\section{Apparent activation energies and doubling temperature of dark current}

A silicon pixel held in the dark collects electrons that thermal excitation supplies. Two sources are treated here: generation through midgap levels inside the depletion region, and diffusion of minority carriers from the neutral material beneath it. The aim is to derive the slope that each source gives in an Arrhenius plot, and the temperature step that doubles its current.

\subsection{Premises and conventions}

The symbol $k$ is the Boltzmann constant, $q>0$ is the elementary charge, and $J>0$ is the magnitude of a dark current density. The apparent activation energy is the negative slope of $\ln J$ against $1/(kT)$. Since $d(1/kT)=-dT/(kT^2)$,
\begin{equation}
E_a(T)\equiv-\frac{d\ln J}{d(1/kT)}=kT^2\,\frac{d\ln J}{dT}.
\label{eq:def}
\end{equation}

The premises are as follows.
\begin{enumerate}
\item The semiconductor is nondegenerate, with parabolic bands whose density-of-states masses $m_c$ and $m_v$ do not depend on temperature.
\item In the temperature range considered the gap is linear,
\begin{equation}
E_g(T)=E_{g0}-aT ,
\label{eq:gap}
\end{equation}
with constants $E_{g0}>0$ and $a$. Thus $E_{g0}$ is the intercept of this straight line extrapolated to $T=0$.
\item Generation in the depletion region runs through a single level at the middle of the gap, with degeneracy factor one. It follows Shockley--Read--Hall statistics in the limit of vanishing free-carrier densities.
\item The neutral region is $p$-type, free of electric field, and thick compared with the electron diffusion length. Its hole density equals the acceptor density $N_A$, and injection is low. The depletion region removes every electron that reaches its edge.
\item The depletion width $W$, the lifetimes, the diffusion coefficient $D$ and $N_A$ do not depend on temperature.
\end{enumerate}

\subsection{Intrinsic density}

The effective densities of states are
\begin{equation}
N_{c,v}=2\left(\frac{2\pi m_{c,v}kT}{h^2}\right)^{3/2},
\end{equation}
and the equilibrium product of electron and hole densities is $n_i^2=N_cN_v\,e^{-E_g/kT}$. Inserting Eq.~\eqref{eq:gap} splits the exponential into two factors,
\begin{equation}
e^{-E_g/2kT}=e^{a/2k}\,e^{-E_{g0}/2kT}.
\end{equation}
The first factor is independent of temperature. Hence
\begin{equation}
n_i=B\,T^{3/2}e^{-E_{g0}/2kT},\qquad
B=2\left(\frac{2\pi k}{h^2}\right)^{3/2}(m_cm_v)^{3/4}e^{a/2k}.
\label{eq:ni}
\end{equation}
The coefficient $a$ changes the magnitude of $n_i$ and leaves its logarithmic derivative unchanged.

\subsection{Generation in the depletion region}

For electron and hole densities $n$ and $p_h$, the Shockley--Read--Hall net generation rate per volume is
\begin{equation}
G=\frac{n_i^2-np_h}{\tau_p(n+n_1)+\tau_n(p_h+p_1)} .
\end{equation}
Here $\tau_n$ and $\tau_p$ are the capture lifetimes, and $n_1$ and $p_1$ are the densities that would exist if the Fermi level coincided with the trap level. A level at the middle of the gap lies $E_g/2$ from each band edge, so that
\begin{equation}
n_1=N_ce^{-E_g/2kT}=r\,n_i,\qquad
p_1=N_ve^{-E_g/2kT}=\frac{n_i}{r},\qquad
r=\sqrt{\frac{N_c}{N_v}}=\left(\frac{m_c}{m_v}\right)^{3/4}.
\end{equation}
The ratio $r$ is constant because both densities of states vary as $T^{3/2}$. Setting $n=p_h=0$ and multiplying by $qW$ gives the current density
\begin{equation}
J_{\rm gen}=qWG=\frac{qW}{r\tau_p+\tau_n/r}\,n_i .
\label{eq:gen}
\end{equation}
All temperature dependence of $J_{\rm gen}$ therefore resides in one power of $n_i$.

\subsection{Diffusion from the neutral region}

Let $x$ measure the distance from the depletion edge into the neutral material. The equilibrium electron density there is $n_0=n_i^2/N_A$. In the steady state, with electron lifetime $\tau_b$ and diffusion length $L=\sqrt{D\tau_b}$,
\begin{equation}
\frac{d^2n}{dx^2}=\frac{n-n_0}{L^2},\qquad n(0)=0,\qquad n(x\to\infty)=n_0 .
\end{equation}
The general solution is $n_0$ plus a growing and a decaying exponential. The condition at infinity removes the growing one, and the condition at the edge fixes the amplitude of the other:
\begin{equation}
n(x)=n_0\left(1-e^{-x/L}\right).
\end{equation}
The electron flux into the depletion region is $D\,(dn/dx)_{x=0}=Dn_0/L$, so
\begin{equation}
J_{\rm diff}=\frac{qD}{N_AL}\,n_i^2 .
\label{eq:diff}
\end{equation}

\subsection{Activation energies}

Equations \eqref{eq:gen} and \eqref{eq:diff} share the form
\begin{equation}
J_s=C_s\,n_i^{\,s},\qquad s=1\ \text{(generation)},\quad s=2\ \text{(diffusion)},
\label{eq:power}
\end{equation}
with $C_s$ independent of temperature. By Eq.~\eqref{eq:ni},
\begin{equation}
\ln J_s=\text{const}+\frac{s}{2}\left(3\ln T-\frac{E_{g0}}{kT}\right),
\qquad
\frac{d\ln J_s}{dT}=\frac{s}{2}\left(\frac{3}{T}+\frac{E_{g0}}{kT^2}\right).
\label{eq:log}
\end{equation}
Multiplication by $kT^2$, as Eq.~\eqref{eq:def} requires, yields
\begin{equation}
E_{a,s}(T)=\frac{s}{2}\left(E_{g0}+3kT\right),
\label{eq:Eas}
\end{equation}
or, written out for the two sources,
\begin{equation}
E_{\rm gen}=\frac{E_{g0}}{2}+\frac{3}{2}kT,\qquad
E_{\rm diff}=E_{g0}+3kT .
\label{eq:main}
\end{equation}
The diffusion energy is twice the generation energy at each temperature. The slope also differs from the energy that the gap at temperature $T$ would suggest. Using $E_{g0}=E_g(T)+aT$,
\begin{equation}
E_{a,s}(T)-\frac{s}{2}E_g(T)=\frac{s}{2}(a+3k)T .
\label{eq:excess}
\end{equation}
The term in $a$ comes from the shift of the gap, and the term in $3k$ from the densities of states.

\subsection{Slope between two temperatures}

A measurement at $T_1>T_2$ gives a chord of the Arrhenius plot in place of a tangent. From Eq.~\eqref{eq:log},
\begin{equation}
E_{12}\equiv\frac{k\ln[J_s(T_1)/J_s(T_2)]}{1/T_2-1/T_1}
=\frac{s}{2}\left(E_{g0}+3kT_*\right),\qquad
T_*=\frac{T_1T_2}{T_1-T_2}\ln\frac{T_1}{T_2}.
\label{eq:chord}
\end{equation}
Cauchy's mean value theorem, applied to the functions $\ln T$ and $-1/T$, states that the quotient of their increments equals $(1/\xi)/(1/\xi^2)=\xi$ for some $\xi$ between $T_2$ and $T_1$. This quotient is $T_*$. The chord therefore has the slope of the tangent at the intermediate temperature $T_*$.

\subsection{Doubling temperature}

Write $f(T)=\ln J_s(T)$. To first order in the temperature step, doubling requires $f'(T)\,\Delta T=\ln2$. With $f'=E_{a,s}/(kT^2)$ this gives
\begin{equation}
\Delta T_0=\frac{kT^2\ln2}{E_{a,s}(T)} .
\label{eq:double}
\end{equation}
The sign of the error follows from the second derivative,
\begin{equation}
f''(T)=-\frac{s}{2}\left(\frac{3}{T^2}+\frac{2E_{g0}}{kT^3}\right)<0 .
\end{equation}
A strictly concave function lies below its tangent away from the point of contact. Let $\Delta_+$ be the rise in temperature that doubles $J_s$, and $\Delta_-$ the fall that halves it. Then $\ln2<f'\Delta_+$ and $-\ln2<-f'\Delta_-$, which means
\begin{equation}
\Delta_-<\Delta T_0<\Delta_+ .
\label{eq:order}
\end{equation}

The steps can also be found in closed form. With $y=E_{g0}/(3kT)$, Eq.~\eqref{eq:ni} gives $n_i\propto(ye^y)^{-3/2}$, and hence $J_s\propto(ye^y)^{-3s/2}$. If the current changes by the factor $e^{\lambda}$, the new value $y'$ obeys
\begin{equation}
y'e^{y'}=e^{-2\lambda/3s}\,ye^y .
\end{equation}
Both sides are positive, so the solution is the principal branch $W_0$ of the Lambert function. Since $T'=Ty/y'$, the change in temperature is
\begin{equation}
\Delta(\lambda)=T\left[\frac{y}{W_0\!\left(e^{-2\lambda/3s}\,ye^y\right)}-1\right],
\qquad \Delta_\pm=\pm\Delta(\pm\ln2).
\label{eq:lambert}
\end{equation}
The first correction to Eq.~\eqref{eq:double} follows by inverting $\lambda=f'\Delta+\tfrac12f''\Delta^2+\dots$, which gives $\Delta=\lambda/f'-f''\lambda^2/(2f'^3)+O(\lambda^3)$. After inserting the derivatives and $\lambda=\pm\ln2$, the expansion through second order in $\lambda$ reads
\begin{equation}
\Delta_\pm\approx\Delta T_0\left[1\pm\frac{\Delta T_0}{2T}\,
\frac{2E_{g0}+3kT}{E_{g0}+3kT}\right].
\end{equation}

\subsection{Both sources together}

For $J=J_{\rm gen}+J_{\rm diff}$, let $w=J_{\rm diff}/J$ be the diffusion fraction. Differentiating the logarithm of the sum weights each slope with its share of the current:
\begin{equation}
E_a=(1-w)E_{\rm gen}+wE_{\rm diff}=(1+w)E_{\rm gen}.
\label{eq:mix}
\end{equation}
The last step uses $E_{\rm diff}=2E_{\rm gen}$. An apparent energy between the two values in Eq.~\eqref{eq:main} thus determines the fraction, $w=E_a/E_{\rm gen}-1$. Because $J_{\rm diff}/J_{\rm gen}\propto n_i$ and $n_i$ rises with temperature, cooling lowers $w$.

\subsection{Illustration: a CCD cooled by ten kelvin}

Consider a model pixel of an astronomical CCD that is cooled from $T_1=$ 260~K to $T_2=$ 250~K. The assumed gap parameters are $E_{g0}=$ 1.2~eV and $a=$ 0.3~meV/K. The assumed dark rates at $T_1$ are 4 electrons per second from generation and 1 electron per second from diffusion. With a temperature-independent collecting area, the rates scale as the current densities.

The effective temperature of the chord in Eq.~\eqref{eq:chord} is $T_*=$ 254.93~K. The table lists the results for the two sources. Its temperature steps start from $T_1$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Generation & Diffusion\\
\hline
$E_{a,s}(T_1)$ (eV) & 0.6336 & 1.267\\
$E_{12}$ (eV) & 0.6330 & 1.266\\
$\Delta T_0$ (K) & 6.37 & 3.19\\
Doubling step $\Delta_+$ (K) & 6.53 & 3.22\\
Halving step $\Delta_-$ (K) & 6.22 & 3.15\\
$J_s(T_2)/J_s(T_1)$ & 0.323 & 0.104\\
\hline
\end{tabular}
\end{center}

The model gap at $T_1$ is 1.122~eV, and half of it is 0.5610~eV. The generation slope exceeds this half gap by 72.6~meV, in accordance with Eq.~\eqref{eq:excess}.

Keeping $\Delta T_0$ fixed at its value for $T_1$ would give a generation ratio $2^{-(T_1-T_2)/\Delta T_0}=$ 0.337. The ratio in the table is smaller, as the concavity of $f$ requires.

After cooling, generation supplies 1.29 and diffusion 0.104 electrons per second. The total falls from 5 to 1.40 electrons per second, and the diffusion fraction falls from 0.200 to 0.0747. At $T_1$ the total current has the local activation energy 0.760~eV by Eq.~\eqref{eq:mix}, and its first-order doubling step is 5.31~K. The two total rates alone give the chord slope 0.714~eV, which lies between the generation and diffusion values of $E_{12}$.

Diffusion falls twice as steeply as generation on cooling, so the total bends from the diffusion line at high temperature (left) towards the generation line at low temperature (right). The Arrhenius plot shows the model pixel's dark rates against $1/(kT)$, with $E_{g0}=$ 1.2~eV and the rates at $T_1$ held at 4 electrons per second for generation and 1 for diffusion. The two sources contribute equally where their lines cross, at 273~K.

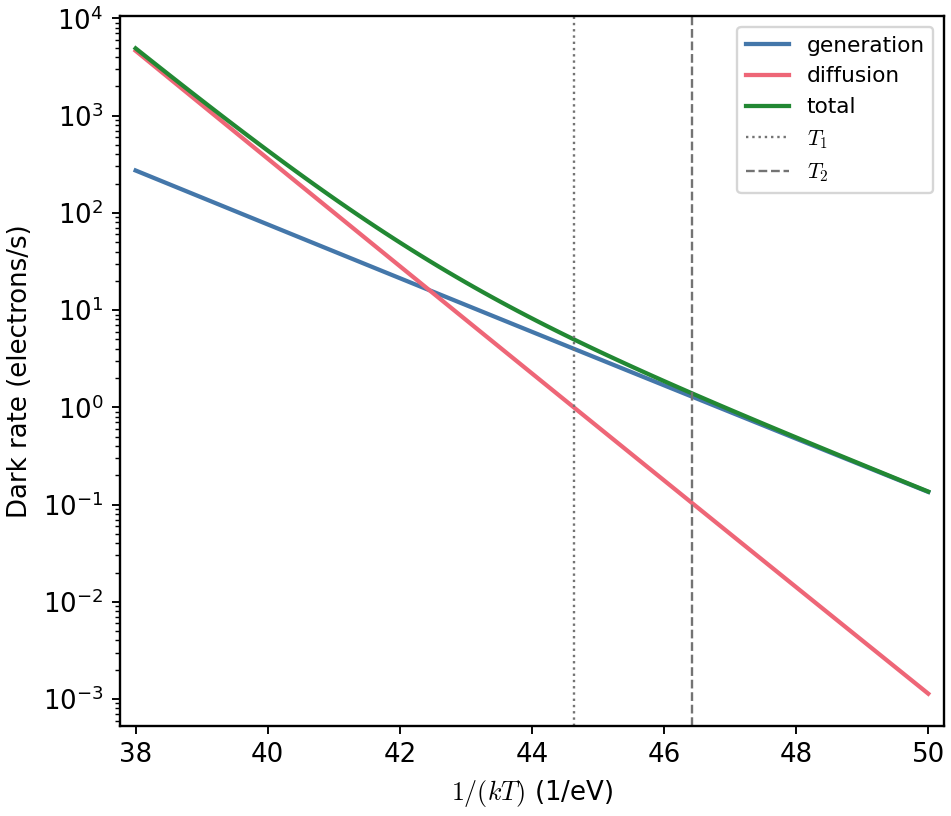

